**Exercise**

A model cubic paraelectric responds along the field as $P=\chi E+\chi_3E^3+\dots$, with $\chi=26.6$ µC/cm² per MV/cm in every direction. The curves in (a) and the markers in (b) come from a Landau free energy with illustrative coefficients up to sixth order in $P$. Take $\chi$ as exactly known and estimate $\chi_3\approx(P/E-\chi)/E^2$ from a single field.

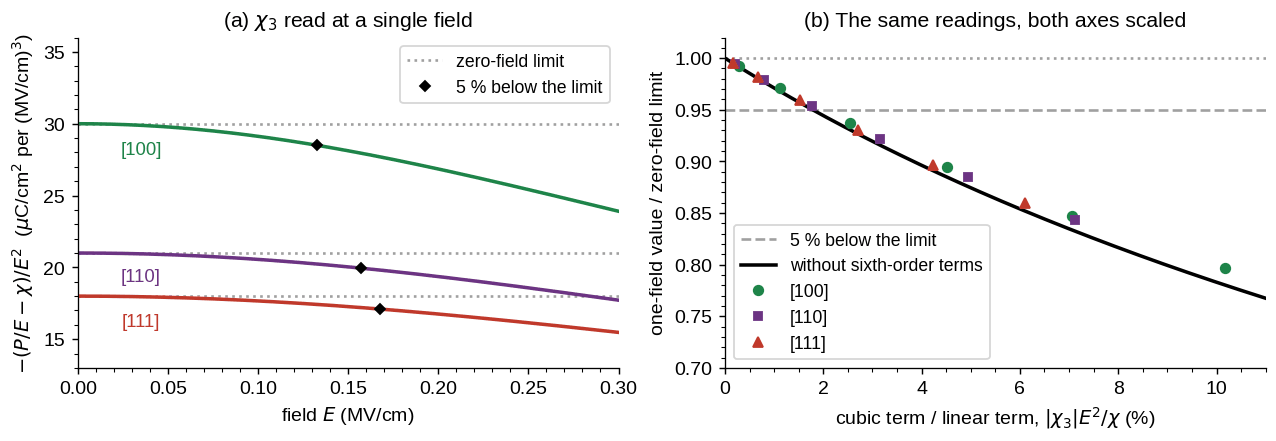

1. You don't yet know the sixth-order coefficients. Using only the solid curve in (b) and the zero-field limits in (a), find the highest field along each axis that keeps the estimate within 5 %.
2. Compare your fields with the diamonds in (a). Does your criterion err on the safe side, and which sign of the sixth-order energy decides this?

**Solution**

**1.** The solid curve meets the dashed line where the cubic term is about 1.8 % of the linear one. Hence

$$E_{\max}=\sqrt{0.018\,\chi/|\chi_3|}.$$

With the three limits from (a), this gives 0.126 MV/cm for [100], 0.151 for [110] and 0.163 for [111].

The bound is tight because, without sixth-order terms, $E=P/\chi+bP^3$, where $b$ is set by the quartic energy. The plotted ratio is then exactly $(P/\chi E)^3$: a polarization only 1.7 % below $\chi E$ already costs 5 % in $\chi_3$.

**2.** Each diamond lies slightly to the right of its estimate, so the criterion is safe here. The markers in (b) show why: they lie above the solid curve. A positive sixth-order energy adds $cP^5$ to $E$, with $c>0$. This lowers $P$ further, enlarges $|P/E-\chi|$ and partly restores the reading. With $c<0$, the criterion would allow too high a field.

**Range:** for this crystal, the one-field formula holds within 5 % up to a cubic-to-linear ratio of 1.8 %. In practice there is also a lower limit: at that ratio, a 0.1 % error in $\chi$ alone shifts $\chi_3$ by about 6 %, and by more at weaker fields.